Gas atoms enter a very long trench from above, equally from all directions, and fly straight. Some reach the flat floor without touching a wall; only these count as direct flux here. Many people expect a deeper trench to supply its floor more unevenly, because its walls cast more shadow. The curves, calculated from the geometry alone, test this for several aspect ratios $A$ (depth divided by width $w$). Each is divided by its own value at the floor's center.

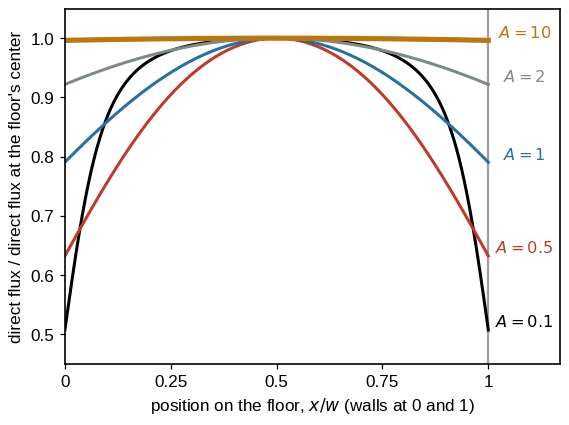

**1. Does a deeper trench put its corners at a greater disadvantage?**

No, the reverse. Go up the right-hand wall from one curve end to the next: $A$ increases at every step. The deepest trench has the most nearly equal supply at corner and center.

**2. Why does depth even out the flux?**

From a floor point, draw lines to the two edges of the mouth. The direct flux is proportional to the sum of the sines of their angles from the vertical. At the center, both angles have tangent $1/(2A)$. In a corner, one angle is zero and the other has tangent $1/A$.

The tangents therefore add up to the same total in both places. In a deep trench the angles are small, sine and tangent nearly agree, and so do the fluxes. In a shallow trench the angles are wide and each sine approaches its ceiling of 1. The center then collects almost two full sines, the corner only one. This is the ratio that the black curve approaches at the walls.

**3. Is the floor of the deepest trench therefore well supplied?**

No, it is evenly starved. The center receives $1/\sqrt{1+4A^2}$ of the flux on an open surface: 0.98 for $A=0.1$, but only 0.050 for $A=10$. Multiply the black curve's value at the wall by 0.98, and compare the result with 0.050. The worst-placed point of the shallowest trench still gets about ten times as much as the best-placed point of the deepest. Shadowing does grow with depth, but it comes to fall on the whole floor alike.

**4. Which floor is less even, the black one or the red one?**

That depends on the measure. By the corner value, it is black. But find where the two curves cross near each wall. Black is the lower one only in the two strips outside these crossings, which together make up less than a tenth of the floor. Everywhere else except at the shared center point, red is lower.

Averaged over the floor, the direct flux is $\sqrt{1+A^2}-A$ of the open-surface value. Divided by the central flux, this gives 0.92 for black and 0.87 for red. By this measure, deepening the trench from $A=0.1$ to $0.5$ makes the supply less even, although the corners catch up with the center. The black deficit is severe but confined to a region about as wide as the trench is deep; the red one reaches across the floor.